Why does a soft wall stop exciting phonons when the molecule is slow?

Question

I am modelling H₂ striking Cu(111) at normal incidence. If I treat the collision as one between hard spheres, a light molecule of mass m hands about the fraction 4m/M of its energy to a surface atom of mass M, whatever its speed. For an exponential wall of decay length L and an atom bound with angular frequency ω, I am supposed to get instead the mean transfer

ΔE = (2πmωL)² / [2M sinh²(πωL/v)]

at speed v, which dies off exponentially for slow molecules. Where does the sinh come from? I would like to see two independent derivations with the steps written out, and to know what each has to assume. In particular, what does "weak recoil" mean, and how can a formula without ħ describe the excitation of a phonon?

Answer

The formula is the term of first order in m/M in the energy transfer, with ħ sent to zero afterwards. I derive it once from Newton's equations, by following the collision in time, and once from the stationary Schrödinger equation, with no trajectory. The second route gives a more general expression, which has a threshold at one phonon and shows how small ħω has to be.

THE MODEL

The molecule is a point of mass m at height z above the equilibrium position of a surface atom. It moves along the surface normal, and its rotation, vibration and dissociation are left out of the model. The surface is one harmonic oscillator of mass M and angular frequency ω, whose displacement x is counted positive outward. The two repel each other through an exponential of their separation:

H = p_z²/(2m) + p_x²/(2M) + Mω²x²/2 + A exp[−(z − x)/L].   (1)

Here A > 0, and L is the distance over which the potential energy falls by the factor e. With the atom held at x = 0 the wall is

U(z) = A exp(−z/L).

A change of A amounts to a shift of the origin of z, so A cannot appear in the energy transfer.

The molecule arrives from z = +∞ with speed v and energy E = mv²/2. The oscillator is initially at rest, which in quantum mechanics means that it is in its ground state. With the two pure numbers

μ = m/M,   ξ = πωL/v,

the result to be derived reads

ΔE = (2πmωL)² / (2M sinh²ξ) = 4μE (ξ/sinh ξ)².   (2)

The two forms agree because 2πmωL = 2mvξ. The number ξ is π times the phase through which the oscillator turns during the time L/v.

DERIVATION 1: A CLASSICAL PATH DRIVES THE OSCILLATOR

Step 1. The meaning of weak recoil

The equations of motion that follow from (1) are

m d²z/dt² = (A/L) exp[−(z − x)/L],
M d²x/dt² + Mω²x = −(A/L) exp[−(z − x)/L].

The molecule is pushed outward and the atom inward. Define z₀ by U(z₀) = E, and introduce Z = (z − z₀)/L, X = x/L and τ = vt/L. The equations become

d²Z/dτ² = (1/2) exp(X − Z),
d²X/dτ² + (ξ/π)² X = −(μ/2) exp(X − Z).   (3)

The oscillator starts from X = 0 and its source is proportional to μ, so X is of order μ. The weak-recoil limit is the leading order in μ at fixed ξ. Dropping X from the exponentials changes Z at order μ and X at order μ². To leading order, therefore, the molecule bounces off the fixed wall U(z), and the oscillator responds to the force of that bounce. Its energy is Mv² times a quantity of order μ², that is, of order μE, and the terms dropped are of order μ²E.

Step 2. The bounce

Energy conservation at the fixed wall gives

(m/2)(dz/dt)² + U(z) = E.

Put g = exp[(z − z₀)/(2L)]. Then U = E/g² and dz/dt = (2L/g) dg/dt, so that

(dg/dt)² = [v/(2L)]² (g² − 1).

With the turning point g = 1 placed at t = 0, the solution that comes in and goes out again is g = cosh[vt/(2L)]. The path and the force F = U/L along it are

z(t) = z₀ + 2L ln cosh[vt/(2L)],
F(t) = (E/L) / cosh²[vt/(2L)].   (4)

The time integral of F is (E/L)(4L/v) = 2mv, the momentum needed to reverse the molecule.

Step 3. The energy left in the oscillator

The oscillator obeys M d²x/dt² + Mω²x = −F(t). Combine its momentum and displacement into the complex amplitude

α = p_x + iMωx.

Its energy is |α|²/(2M), and its equation of motion becomes one of first order:

dα/dt = iωα − F(t).

The solution that vanishes before the collision is

α(t) = −∫ exp[iω(t − t′)] F(t′) dt′,   t′ from −∞ to t.   (5)

After the collision the upper limit can be taken to infinity. The factor exp(iωt) has modulus one and F is real, so the energy left behind is

ΔE = |Φ(ω)|²/(2M),   Φ(ω) = ∫ F(t) exp(iωt) dt,   (6)

with the integral over all times. The oscillator takes its energy from the Fourier component of the force at its own frequency.

Step 4. The Fourier transform

Insert (4) and substitute u = vt/(2L). Since (E/L)(2L/v) = mv,

Φ(ω) = mv J(κ),   κ = 2ωL/v,
J(κ) = ∫ exp(iκu)/cosh²u du,   u from −∞ to ∞.

Integrate exp(iκu)/cosh²u counterclockwise around a rectangle whose long sides lie on Im u = 0 and Im u = π. The short sides contribute nothing as they recede, because 1/cosh²u decays as exp(−2|Re u|). On the upper side cosh²u takes the same values as on the real axis, while the exponential gains the factor exp(−πκ). The contour integral is therefore [1 − exp(−πκ)] J.

The rectangle encloses one singularity, a double pole at u = iπ/2. With u = iπ/2 + ζ we have cosh u = i sinh ζ, and the integrand is

−exp(−πκ/2) exp(iκζ)/sinh²ζ = −exp(−πκ/2) (1/ζ² + iκ/ζ + …).

The residue is −iκ exp(−πκ/2). The residue theorem gives

[1 − exp(−πκ)] J = 2πκ exp(−πκ/2),

or

J(κ) = πκ / sinh(πκ/2).   (7)

Now πκ/2 = ξ, so Φ(ω) = 2mvξ/sinh ξ = 2πmωL/sinh ξ. Putting this into (6) gives

ΔE = (2πmωL)² / [2M sinh²(πωL/v)],

which is (2).

Step 5. The cutoff

The power series of sinh ξ/ξ has positive coefficients, so the factor (ξ/sinh ξ)² in (2) falls steadily from 1 as ξ grows. For ξ → 0 the blow is over before the spring acts. The atom then receives the momentum 2mv and the energy (2mv)²/(2M) = 4μE, which is the hard-sphere value in the question. The transfer has dropped to half of that value at ξ = 1.49. For ξ ≫ 1, where sinh ξ ≈ exp(ξ)/2,

ΔE ≈ (8π²m²ω²L²/M) exp(−2πωL/v).   (8)

This is the adiabatic cutoff. Its exponent comes from the pole of Step 4, which lies at the imaginary time t = iπL/v. There exp(iωt) equals exp(−ξ), and the energy contains the square of that amplitude.

Step 6. Why it is a mean energy

Keep F(t) as a prescribed function, but let the oscillator be quantum mechanical. Its Heisenberg equations are linear, so the operator α(t) is the freely rotating operator plus the ordinary number (5). The terms of the energy that are linear in the free x and p_x have zero expectation value in the ground state. The mean energy above the zero-point energy is then again (6).

The adjoint of α is proportional to the annihilation operator, and it has been shifted by a number. The final state is thus a coherent state, whose phonon number has a Poisson distribution with the mean

n̄ = ΔE/(ħω).   (9)

A single collision leaves a whole number of phonons, and (2) is the average over collisions.

DERIVATION 2: STATIONARY SCATTERING STATES

Step 1. The two channels

Now both coordinates are quantum mechanical. Let χ₀(x) and χ₁(x) be the two lowest oscillator states and let

ℓ = √[ħ/(2Mω)]

be the root-mean-square zero-point displacement, so that xχ₀ = ℓχ₁. Expand the interaction in (1):

A exp[−(z − x)/L] = U(z) + x U(z)/L + …

Each power of x brings a factor ℓ and changes the phonon number by one. The amplitude for making n phonons therefore starts at order ℓⁿ, and its probability at order 1/Mⁿ. To order 1/M the mean energy transfer is

ΔE_Q = ħωP,

where P is the probability of making one phonon and the label Q marks the quantum result.

To first order in ℓ the wave function is Ψ = ψ(z)χ₀(x) + φ(z)χ₁(x), with total energy E + ħω/2. Write h = −[ħ²/(2m)] d²/dz² + U(z) for the Hamiltonian of the molecule at the fixed wall. Projecting the Schrödinger equation on χ₀ and on χ₁ gives

(h − E)ψ = 0,
(h − E₁)φ = −ℓ (U/L) ψ,   E₁ = E − ħω.   (10)

This is the distorted-wave Born approximation: the fixed wall is kept to all orders and its displacement to first order. If E < ħω, then φ decays at large z, carries no current, and P = 0. From here on take E > ħω, and define the final speed and the two wave numbers by

E₁ = mv₁²/2,   k = mv/ħ,   k₁ = mv₁/ħ.

Step 2. The states of the fixed wall

Change to the variable

y = (2L/ħ) √[2mU(z)],

in terms of which U = ħ²y²/(8mL²) and d/dz = −[y/(2L)] d/dy. With q = 2kL the first equation of (10) becomes

y² d²ψ/dy² + y dψ/dy − (y² − q²)ψ = 0.

This is the modified Bessel equation of order iq. The solution that vanishes deep inside the wall, at y → ∞, is the real function K_iq(y). Far from the wall, at y → 0, it behaves as

K_iq(y) → Re[Γ(iq) (y/2)^(−iq)],   |Γ(iq)|² = π/(q sinh πq).

Since y^(−iq) is proportional to exp(ikz), this is a standing wave of amplitude |Γ(iq)|. I normalise it so that its incoming and outgoing parts each have unit amplitude:

ψ = N K_iq(y) → 2 cos(kz + θ),   N = 2 √[q sinh(πq)/π].   (11)

Here θ is a constant phase, and the incoming current equals v. The same formulas with q₁ = 2k₁L define a solution ψ₁ of (h − E₁)ψ₁ = 0, with normalisation N₁ and phase θ₁.

Step 3. The probability as a matrix element

No molecule arrives with the oscillator already excited. Hence φ vanishes inside the wall and is a purely outgoing wave far from it:

φ → C exp[i(k₁z + θ₁)].

Multiply the second equation of (10) by ψ₁ and integrate over z. On the left, integrate by parts twice and use (h − E₁)ψ₁ = 0. What remains is the boundary term at z → +∞,

−[ħ²/(2m)] (ψ₁ dφ/dz − φ dψ₁/dz) = −[ħ²/(2m)] 2ik₁C = −iħv₁C.

The right side is −ℓG, where

G = ∫ ψ₁ (U/L) ψ dz   (12)

is the matrix element of the force between the two standing waves. Thus C = −iℓG/(ħv₁). The probability is the outgoing current v₁|C|² divided by the incoming current v:

P = ℓ²G² / (ħ² v v₁).   (13)

Step 4. The matrix element

With |dz| = 2L dy/y and the expression for U in terms of y,

G = N N₁ [ħ²/(4mL²)] I,
I = ∫ y K_iq(y) K_iq₁(y) dy,   y from 0 to ∞.   (14)

Use for each Bessel function the integral representation

K_iq(y) = (1/2) ∫ exp(−y cosh w + iqw) dw,   w from −∞ to ∞.

The integral over y is then of the form ∫ y exp(−cy) dy = 1/c², and leaves

I = (1/4) ∬ exp(iqw + iq₁w₁) / (cosh w + cosh w₁)² dw dw₁.

Substitute w = a + b and w₁ = a − b. The Jacobian is 2, and cosh w + cosh w₁ = 2 cosh a cosh b. With

σ = (q + q₁)/2,   ρ = (q − q₁)/2,

the phase is 2σa + 2ρb, and the double integral factorises:

I = (1/8) Y(σ) Y(ρ),   Y(σ) = ∫ exp(2iσa)/cosh²a da.

To evaluate Y, put s = (1 + tanh a)/2, which runs from 0 to 1. Then da/cosh²a = 2 ds and exp(2a) = s/(1 − s), so Y is Euler's beta integral:

Y(σ) = 2 ∫ s^(iσ) (1 − s)^(−iσ) ds = 2 Γ(1 + iσ) Γ(1 − iσ) = 2πσ/sinh πσ.

The last equality is the reflection formula of the gamma function. Hence

I = π²σρ / (2 sinh πσ sinh πρ).   (15)

The normalisation can be checked at q₁ = q. There I = πq/(2 sinh πq), and (14) gives G = 2mv². This is the force that the wall must exert to reverse the current v, at a momentum 2mv per molecule.

For the inelastic channel, energy conservation fixes the product

σρ = L²(k² − k₁²) = 2mωL²/ħ.

Combining (11), (14) and (15) then gives

G = πħω √(q q₁ sinh πq sinh πq₁) / (sinh πσ sinh πρ).   (16)

Step 5. The mean energy transfer

Insert (16) into (13), with ℓ² = ħ/(2Mω) and v v₁ = ħ²q q₁/(4m²L²). The factor q q₁ cancels, and so do the powers of ħ in the prefactor of ħωP:

ΔE_Q = [(2πmωL)²/(2M)] sinh πq sinh πq₁ / (sinh²πσ sinh²πρ).

Because q = σ + ρ and q₁ = σ − ρ, the addition theorem gives sinh πq sinh πq₁ = sinh²πσ − sinh²πρ. Therefore

ΔE_Q = [(2πmωL)²/(2M)] (1/sinh²πρ − 1/sinh²πσ).   (17)

To express the arguments through ξ, define

ε = ħω/E,   r = v₁/v = √(1 − ε).

From m(v² − v₁²)/2 = ħω it follows that k − k₁ = 2ω/(v + v₁) and k + k₁ = 2ω/(v − v₁). So

πρ = 2πωL/(v + v₁) = 2ξ/(1 + r),
πσ = 2πωL/(v − v₁) = 2ξ/(1 − r).   (18)

The first term of (17) is formula (2) with v replaced by the average (v + v₁)/2 of the initial and final speeds. The second term cancels the first at the threshold E = ħω, where r = 0. The average speed is below v and the second term is subtracted, so ΔE_Q is smaller than (2) at every energy.

Step 6. The limit of small quanta

Let ε → 0 at fixed ξ, which is the limit ħ → 0 at fixed m, v, ω and L. Since sinh ξ/ξ increases with its argument and ρ < σ, the ratio of the second term of (17) to the first obeys

sinh²πρ / sinh²πσ ≤ (ρ/σ)² = ε²/(1 + r)⁴.

It is thus at most of second order in ε. In the first term, πρ = ξ(1 + ε/4 + …). Expanding the sinh gives

ΔE_Q = [(2πmωL)²/(2M sinh²ξ)] [1 − η + O(ε²)],
η = (ε/2) ξ coth ξ.   (19)

For ε → 0 this is (2), now obtained without a trajectory. It also explains the absence of ħ: the quantum ħω is proportional to ħ, the first-order probability P becomes proportional to 1/ħ, and their product has a finite limit.

WHAT EACH ROUTE ASSUMES

Both routes

Both start from (1): a structureless molecule at normal incidence, a purely repulsive exponential wall without an attractive well, and a single undamped harmonic oscillator with no thermal excitation. Both assume μ ≪ 1 and keep the leading order in 1/M. Neither restricts ξ to be large or small, so (2) covers the sudden and the adiabatic collision alike.

Route 1

(a) The molecule follows a classical path, and the zero-point motion of the atom does not disturb that path. At order 1/M, equation (19) gives the relative error caused by this premise as η, so we need η ≪ 1. Since ξ coth ξ ≥ 1, that implies ħω ≪ E. In the adiabatic range it is the stronger condition ħω ≪ 2E/ξ, because a small change of speed is magnified in the exponent of (8).

(b) The force is that of a fixed wall, which requires μ ≪ 1. The displacement that was dropped can be bounded. The imaginary part of (5) gives

x(t) = −[1/(Mω)] ∫ sin[ω(t − t′)] F(t′) dt′,   t′ from −∞ to t.

Using |sin[ω(t − t′)]| ≤ ω(t − t′) and integrating the force (4) twice, we find

|x(t)|/L ≤ 2μ ln[1 + exp(vt/L)].   (20)

Averaged over the collision with the weight F(t)/(2mv), the right side equals 2μ. The atom therefore moves by a small fraction of L while the force acts, whatever its frequency.

(c) The molecule leaves with its initial speed, so its energy loss is not fed back into the path. By (2) the fraction lost is at most 4μ, and this premise is covered by μ ≪ 1 as well.

Route 1 puts no limit on the number of phonons: n̄ in (9) may be small or large.

Route 2

(a) The interaction is linearised in x, which requires ℓ ≪ L.

(b) The elastic wave ψ is not depleted, and the channels with two or more phonons are dropped. This requires P ≪ 1.

Equation (17) is the term of first order in 1/M for any E > ħω and any ratio of the de Broglie wavelength to L, and it conserves energy in each collision.

(c) The further step from (17) to (2) requires η ≪ 1. At fixed M the first-order P grows without bound as ħ → 0, so in this route the coefficient of 1/M is extracted first.

How the two ranges fit together

Route 1 needs η to be small, and route 2 needs P to be small, where P < n̄. From (2), (9) and (19),

n̄η = 2μ ξ³ cosh ξ / sinh³ξ < 2μ,   (21)

where the last step is Lazarević's inequality, cosh ξ < (sinh ξ/ξ)³ for ξ > 0. At every energy above threshold, at least one of P and η is therefore below √(2μ). Both are small when ΔE ≪ ħω ≪ 2E tanh ξ/ξ. In that window the Poisson probability of one phonon, n̄ exp(−n̄), reduces to n̄ and agrees with P, so the routes agree on the probability as well as on the mean energy.

THE PREMISES FOR A MODEL OF H₂ ON Cu(111)

Take m = 2.016 amu for the molecule and M = 63.546 amu for one copper atom, so that μ = 0.0317. As an assumption of the model, give the oscillator the Debye frequency of bulk copper, ω = k_BΘ/ħ, with the compiled Debye temperature Θ = 343 K (listed by Wikipedia). Then ω = 4.49 × 10¹³ s⁻¹ and ħω = 29.6 meV. For the wall take an assumed decay length L = 0.5 Å. The results below rest on these choices and belong to the model.

The three curves of the energy transfer run close together for fast molecules and fan out for slow ones. They show the hard-sphere value 4μE, formula (2) and the first-order quantum result (17) against the incident energy E, for μ = 0.0317, ħω = 29.6 meV and L = 0.5 Å. Formula (2) is half of 4μE at E = 234 meV and is cut off exponentially as the molecule slows, while (17) drops further still as E approaches the one-phonon threshold ħω at the left edge.

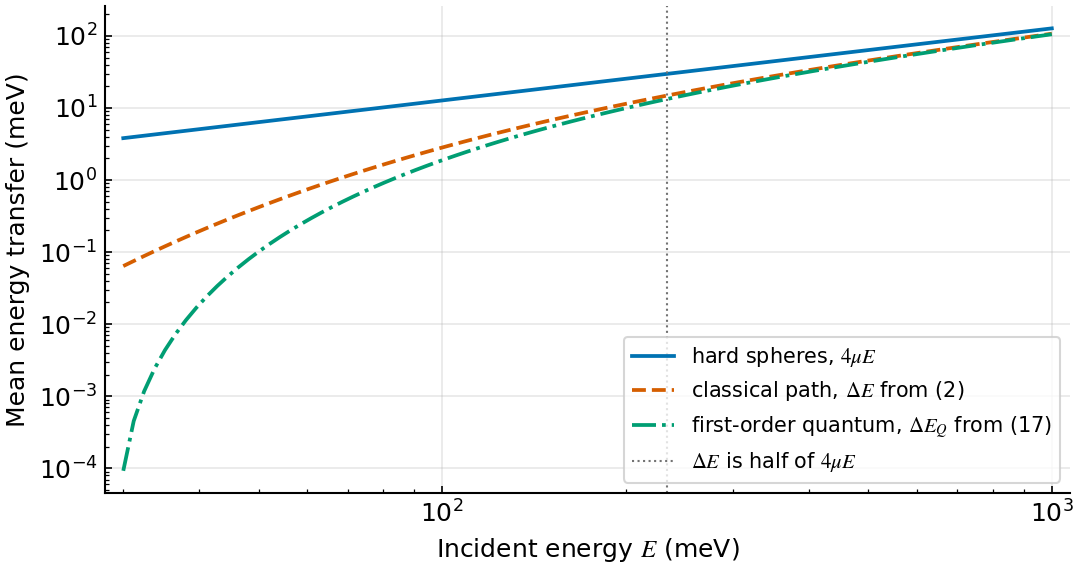

The two measures of the atom's displacement are 2μ = 0.0635 and ℓ/L = 0.0667, both below a tenth. The speed at which ξ = 1 is πωL = 7050 m/s. Formula (2) falls to half of the hard-sphere value at E = 234 meV. At four incident energies, with ΔE from (2), ΔE_Q from (17) and P = ΔE_Q/(ħω), the values are:

E = 40 meV: ξ = 3.60, 4μE = 5.08 meV, ΔE = 0.195 meV, ΔE_Q = 0.0189 meV, P = 6.40 × 10⁻⁴, η = 1.33

E = 100 meV: ξ = 2.28, 4μE = 12.7 meV, ΔE = 2.82 meV, ΔE_Q = 1.88 meV, P = 0.0636, η = 0.344

E = 200 meV: ξ = 1.61, 4μE = 25.4 meV, ΔE = 11.4 meV, ΔE_Q = 9.91 meV, P = 0.335, η = 0.129

E = 400 meV: ξ = 1.14, 4μE = 50.8 meV, ΔE = 33.5 meV, ΔE_Q = 31.7 meV, P = 1.07, η = 0.0517

At 400 meV, η is below a tenth, while the first-order P exceeds 1 and cannot be a probability. Premise (b) of route 2 is violated there, and it is route 1 that supports (2), with a mean phonon number n̄ = 1.13.

At 40 meV the positions are reversed: P is below a hundredth, while η exceeds 1, so (17) is the expression whose premises hold. The softness of the wall, through (2), lowers the hard-sphere transfer by a factor of 26.0. The slowing of the molecule when it gives up a whole quantum, through (17), lowers it by a further factor of 10.3.